# Appendix A. Peak CF₄ by-product in the plasma destruction of C₄F₆

## A.1 Premises and conventions

The exhaust of a high-aspect-ratio oxide etch carries C₄F₆ into a plasma abatement reactor, where this parent is destroyed and CF₄ forms as a by-product. The gas moves in steady plug flow, that is, without mixing along the flow direction. The specific input energy (SIE) at a given position is

$$E=\frac{W}{Q},$$

where $W$ is the power deposited upstream of that position and $Q$ is the total inlet volume flow. All gas volumes refer to one fixed reference temperature and pressure.

Let $y_1(E)$ and $y_2(E)$ be the molar flows of C₄F₆ and CF₄, each divided by the inlet molar flow of C₄F₆. The destruction efficiency of the parent is then $1-y_1$. The model rests on four premises.

1. An increment $dE$ destroys the fraction $dE/\beta_1$ of the parent present and the fraction $dE/\beta_2$ of the CF₄ present. The energy constants $\beta_1$ and $\beta_2$ are positive and independent of position, power and composition.
2. Each destroyed parent molecule yields, without delay, a constant mean number $\phi>0$ of CF₄ molecules.
3. All other products, including those of CF₄ destruction, are end products that re-form neither gas.
4. The inlet contains no CF₄.

The quantities $\beta_1$, $\beta_2$ and $\phi$ are assumed parameters of the model. The premises give the balances

$$\frac{dy_1}{dE}=-\frac{y_1}{\beta_1},\qquad \frac{dy_2}{dE}=\phi\,\frac{y_1}{\beta_1}-\frac{y_2}{\beta_2},\tag{A1}$$

with $y_1(0)=1$ and $y_2(0)=0$. In terms of the reduced energy $x=E/\beta_1$ and the ratio $r=\beta_1/\beta_2$ they read

$$\frac{dy_1}{dx}=-y_1,\qquad \frac{dy_2}{dx}=\phi\,y_1-r\,y_2.\tag{A2}$$

A ratio $r<1$ means that CF₄ needs more energy than the parent for the same fractional removal. Position and power enter (A1) through $E$ alone. One solution therefore describes both the profile along the reactor and the outlet composition as the total power is varied at fixed flow.

## A.2 The three-state model

Take the parent to be the sole carrier of fluorine at the inlet. A fluorine atom is then in one of three states: bound in C₄F₆, bound in CF₄, or bound in an end product. With six fluorine atoms per parent and four per CF₄, the fractions of the fluorine in these states are

$$f_1=y_1,\qquad f_2=\tfrac{2}{3}\,y_2,\qquad f_3=1-f_1-f_2.$$

Of the fluorine released from the parent, the share $b=2\phi/3$ passes into CF₄. The condition $b\le 1$ limits the yield to $\phi\le 3/2$, which is tighter than the limit of 4 set by the carbon atoms. For the column vector $\mathbf f=(f_1,f_2,f_3)^{\mathsf T}$, equations (A2) become

$$\frac{d\mathbf f}{dx}=K\,\mathbf f,\qquad K=\begin{pmatrix}-1&0&0\\ b&-r&0\\ 1-b&r&0\end{pmatrix},\qquad \mathbf f(0)=\begin{pmatrix}1\\0\\0\end{pmatrix}.\tag{A3}$$

Each column of $K$ sums to zero, which expresses the conservation of fluorine. The matrix is triangular, so its eigenvalues are the diagonal entries $-1$, $-r$ and $0$.

Three is the smallest number of states for which a conserving linear model with constant coefficients can show a peak. With two states, conservation leaves one independent fraction $f$. It obeys $df/dx=a-kf$ with constants $a$ and $k$, and its derivative is proportional to $e^{-kx}$. That derivative cannot change sign, so $f$ has no maximum between the inlet and complete conversion.

## A.3 Closed solution for $\beta_2=2\beta_1$

For $r=1/2$ one decaying mode is the square of the other, and the peak follows from a quadratic. The eigenvectors of $K$ for the eigenvalues $-1$, $-1/2$ and $0$ are, in this order,

$$\mathbf v_1=\begin{pmatrix}1\\-2b\\2b-1\end{pmatrix},\qquad \mathbf v_2=\begin{pmatrix}0\\1\\-1\end{pmatrix},\qquad \mathbf v_3=\begin{pmatrix}0\\0\\1\end{pmatrix}.$$

The inlet state is $\mathbf v_1+2b\,\mathbf v_2+\mathbf v_3$. Introduce

$$u=e^{-x/2}=e^{-E/\beta_2},$$

which falls from 1 at the inlet towards 0 at large SIE. The solution is $\mathbf f=u^2\,\mathbf v_1+2bu\,\mathbf v_2+\mathbf v_3$, with components

$$f_1=u^2,\qquad f_2=2b\,u(1-u),\qquad f_3=(1-u)\,[1+(1-2b)u].\tag{A4}$$

Returning to molecules through $y_2=3f_2/2$ and completing the square gives

$$y_2=2\phi\,u(1-u)=\frac{\phi}{2}-2\phi\left(u-\frac12\right)^2.\tag{A5}$$

The CF₄ flow is a parabola in $u$ with its vertex at $u=1/2$. With an asterisk marking values at the peak,

$$y_2^*=\frac{\phi}{2},\qquad E^*=\beta_2\ln 2=2\beta_1\ln 2,\qquad y_1^*=\frac14.\tag{A6}$$

The height can be checked by counting molecules. At the peak three quarters of the parent has been destroyed, so $3\phi/4$ molecules of CF₄ have formed per inlet parent. With $dx=-2\,du/u$, the number destroyed again is

$$\int_0^{2\ln 2}\frac{y_2}{2}\,dx=2\phi\int_{1/2}^{1}(1-u)\,du=\frac{\phi}{4}.$$

The difference is $\phi/2$, as in (A6).

The parabola also gives the range of SIE in which CF₄ exceeds a limit $\varepsilon$ per inlet parent. For $0<\varepsilon<\phi/2$, the equation $y_2=\varepsilon$ has the two roots

$$u_\pm=\frac12\left(1\pm\sqrt{1-\frac{2\varepsilon}{\phi}}\right).\tag{A7}$$

The limit is exceeded between $E_{\mathrm{lo}}=-\beta_2\ln u_+$ and $E_{\mathrm{hi}}=-\beta_2\ln u_-$.

## A.4 Numerical example

Assume the energy constants $\beta_1$ = 2 J/cm³ and $\beta_2$ = 4 J/cm³ and the yield $\phi$ = 0.8. The results that follow belong to this model and are not measured properties of C₄F₆ or CF₄. The total inlet flow is 500 cm³/s, of which 0.5 cm³/s is C₄F₆. The assumed yield sends the share $b$ = 0.533 of the released fluorine into CF₄.

By (A6) the peak lies at an SIE of 2.77 J/cm³, or a power of 1.39 kW. Its height is 0.400 molecules of CF₄ per inlet parent, which is a CF₄ flow of 0.200 cm³/s. Equations (A4) and (A5) give the following course.

| $u$ | SIE (J/cm³) | Power (kW) | C₄F₆, $y_1$ | CF₄, $y_2$ | Fluorine in end products, $f_3$ |
|---|---|---|---|---|---|
| 3/4 | 1.15 | 0.575 | 0.562 | 0.300 | 0.237 |
| 1/2 | 2.77 | 1.39 | 0.250 | 0.400 | 0.483 |
| 1/4 | 5.55 | 2.77 | 0.0625 | 0.300 | 0.738 |
| 1/10 | 9.21 | 4.61 | 0.0100 | 0.144 | 0.894 |

The first and third rows have the same CF₄ flow because (A5) is unchanged under $u\to1-u$. A single CF₄ reading below the peak value thus corresponds to two values of the SIE, and the parent flow distinguishes between them.

Now require that neither $y_1$ nor $y_2$ exceed $\varepsilon$ = 0.05. The parent meets this limit from $E_{\mathrm p}=\beta_1\ln(1/\varepsilon)$ = 5.99 J/cm³ onward, which takes 3.00 kW. At that point the CF₄ flow is still 0.278 per inlet parent, or 5.56 times the limit.

By (A7), CF₄ exceeds the limit between 0.131 and 13.7 J/cm³. Since $E_{\mathrm p}$ lies inside this interval, the two requirements are first met together at $E_{\mathrm{hi}}$. The power needed is 6.87 kW, which is 2.29 times the power needed for the parent alone.

The long tail of the CF₄ curve sets this power, as the plot of $y_1$ and $y_2$ against the SIE shows for $\beta_1$ = 2 J/cm³, $\beta_2$ = 4 J/cm³ and $\phi$ = 0.8. The parent decays steadily and crosses the limit $\varepsilon$ = 0.05 at $E_{\mathrm p}$. The CF₄ flow first rises to its peak of 0.400 at $E^*$, then falls more slowly than the parent and returns to the limit only at $E_{\mathrm{hi}}$.

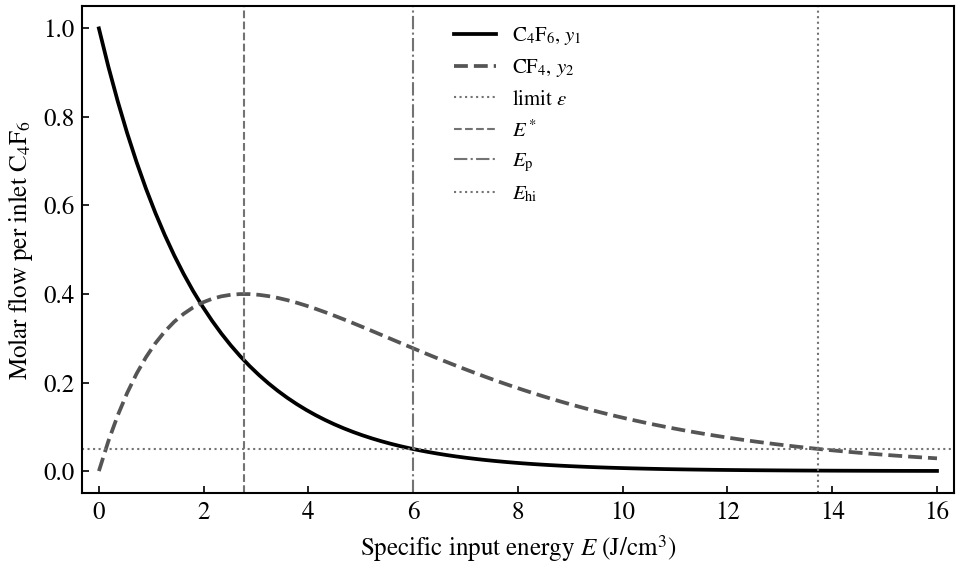

## A.5 The general statement

For arbitrary $r>0$ the first of equations (A2) gives $y_1=e^{-x}$. Multiplying the second by $e^{rx}$ and integrating from the inlet gives

$$y_2(x)=\phi\int_0^x e^{-s}\,e^{-r(x-s)}\,ds.\tag{A8}$$

Here $\phi e^{-s}ds$ is the CF₄ formed near the reduced energy $s$, and $e^{-r(x-s)}$ is the fraction of it that survives to $x$. For $r\ne1$ the integral is

$$y_2(x)=\frac{\phi}{1-r}\left(e^{-rx}-e^{-x}\right).\tag{A9}$$

Its derivative vanishes where $e^{-x}=r\,e^{-rx}$. This equation has the single root $x^*=\ln r/(r-1)$, which is positive on both sides of $r=1$. Differentiating (A2) at this root gives $d^2y_2/dx^2=-\phi\,y_1<0$, so the root is the maximum. Below it, added power raises the CF₄ emission, and above it added power lowers the emission.

At the maximum, formation and destruction balance, so that $\phi\,y_1^*=r\,y_2^*$. The surviving parent is $y_1^*=e^{-x^*}=r^{1/(1-r)}$. Dividing by $r$ and using $1/(1-r)-1=r/(1-r)$ gives the result

$$\boxed{\;y_2^*=\phi\,r^{\,r/(1-r)},\qquad E^*=\beta_1\,\frac{\ln r}{r-1},\qquad r=\frac{\beta_1}{\beta_2}.\;}\tag{A10}$$

For $r=1$ the integral (A8) is $y_2=\phi\,x\,e^{-x}$, with its peak $\phi/e$ at $E^*=\beta_1$. These values are also the limits of (A10) as $r\to1$.

The position of the peak does not depend on $\phi$. It can be written as

$$E^*=\int_0^1\frac{dt}{(1-t)/\beta_1+t/\beta_2}.\tag{A11}$$

The integrand runs monotonically from $\beta_1$ to $\beta_2$, so $E^*$ lies between the two energy constants. The substitution $t\to1-t$ shows that $E^*$ is unchanged when they are exchanged.

The height is $\phi\,g(r)$ with $g(r)=r^{r/(1-r)}$. Multiplying both energy constants by a common factor therefore moves the peak by that factor and leaves its height unchanged. The logarithmic derivative is

$$\frac{d\ln g}{dr}=\frac{\ln r+1-r}{(1-r)^2},$$

which is negative because $\ln r<r-1$ for $r\neq1$. The function $g$ thus falls monotonically from its limit 1 at $r\to0$, through $1/e$ at $r=1$, and approaches zero with $r\,g(r)\to1$ as $r\to\infty$. Inserting $1/r$ into its definition gives

$$g(1/r)=r^{1/(1-r)}=r\,g(r),\tag{A12}$$

so exchanging the two energy constants multiplies the peak height by $r$.

## A.6 Comparison of the model with the general statement

At $r=1/2$ the exponent $r/(1-r)$ equals 1 and $\ln r/(r-1)=2\ln2$. Equation (A10) then gives $y_2^*=\phi/2$ and $E^*=2\beta_1\ln2$, the vertex (A6) of the parabola.

The exchanged case $r=2$ is a parabola too. With $w=e^{-x}$, equation (A9) becomes $y_2=\phi\,w(1-w)$, whose vertex has the height $\phi/4$ at $E^*=\beta_1\ln2$. This agrees with (A10) and is half the height for $r=1/2$, as (A12) requires. Exchanging the two assumed constants of Section A.4 leaves the peak at 2.77 J/cm³ and lowers it to 0.200 CF₄ per inlet parent.

The next table sets a numerical search for the maximum of $y_2(x)$ beside (A10). The numerical height is the integral (A8) evaluated by quadrature at the position found, and the closed-form entries for $r=1$ are the limits given above.

| $r$ | $E^*/\beta_1$, numerical | $\ln r/(r-1)$ | $y_2^*/\phi$, numerical | $r^{r/(1-r)}$ |
|---|---|---|---|---|
| 1/10 | 2.558 | 2.558 | 0.7743 | 0.7743 |
| 1/4 | 1.848 | 1.848 | 0.6300 | 0.6300 |
| 1/2 | 1.386 | 1.386 | 0.5000 | 0.5000 |
| 1 | 1.000 | 1 | 0.3679 | 0.3679 |
| 2 | 0.6931 | 0.6931 | 0.2500 | 0.2500 |
| 4 | 0.4621 | 0.4621 | 0.1575 | 0.1575 |

The destruction efficiency of the parent at the CF₄ peak is $1-r^{1/(1-r)}$. It is 3/4 for $r=1/2$ and 92.3 % for $r=1/10$. In the latter case a reactor set to that efficiency emits the largest CF₄ flow that the model allows at any power.

The threshold of Section A.3 has a counterpart for every $r<1$. Dropping the negative term in (A9) gives $y_2<\phi\,e^{-E/\beta_2}/(1-r)$, so a sufficient condition for $y_2<\varepsilon$ is

$$E\ge\beta_2\ln\frac{\phi}{(1-r)\,\varepsilon}.\tag{A13}$$

For the parameters of Section A.4 this bound is 13.86 J/cm³. It lies 0.96 % above the root $E_{\mathrm{hi}}$ = 13.73 J/cm³ of the quadratic.

## A.7 Reduction of parallel channels to three states

Let the parent be destroyed through several parallel first-order channels $j$, with constant energy constants $\beta_{1,j}$ and prompt CF₄ yields $\phi_j$. Let CF₄ be destroyed through channels $k$ with constants $\beta_{2,k}$. By premise 3 the end products do not enter the balances of the two gases, whatever their number. Summing over the channels reproduces (A1) with

$$\frac1{\beta_1}=\sum_j\frac1{\beta_{1,j}},\qquad \frac1{\beta_2}=\sum_k\frac1{\beta_{2,k}},\qquad \phi=\beta_1\sum_j\frac{\phi_j}{\beta_{1,j}}.\tag{A14}$$

The effective yield is the mean of the channel yields, weighted by the share $\beta_1/\beta_{1,j}$ of the parent that each channel destroys.

As an example, assume one channel with an energy constant of 3 J/cm³ and a yield of 1.2, and a second with 6 J/cm³ that forms no CF₄. Equation (A14) gives $\beta_1$ = 2 J/cm³ and $\phi$ = 0.800. These are the values of Section A.4, so with the same $\beta_2$ this network has the same CF₄ curve and the same peak.

Equation (A10) therefore holds for any parent and any number of parallel channels under the premises used: steady plug flow, first-order removal with constant energy constants, a constant prompt yield, no re-formation from end products, and an inlet free of CF₄.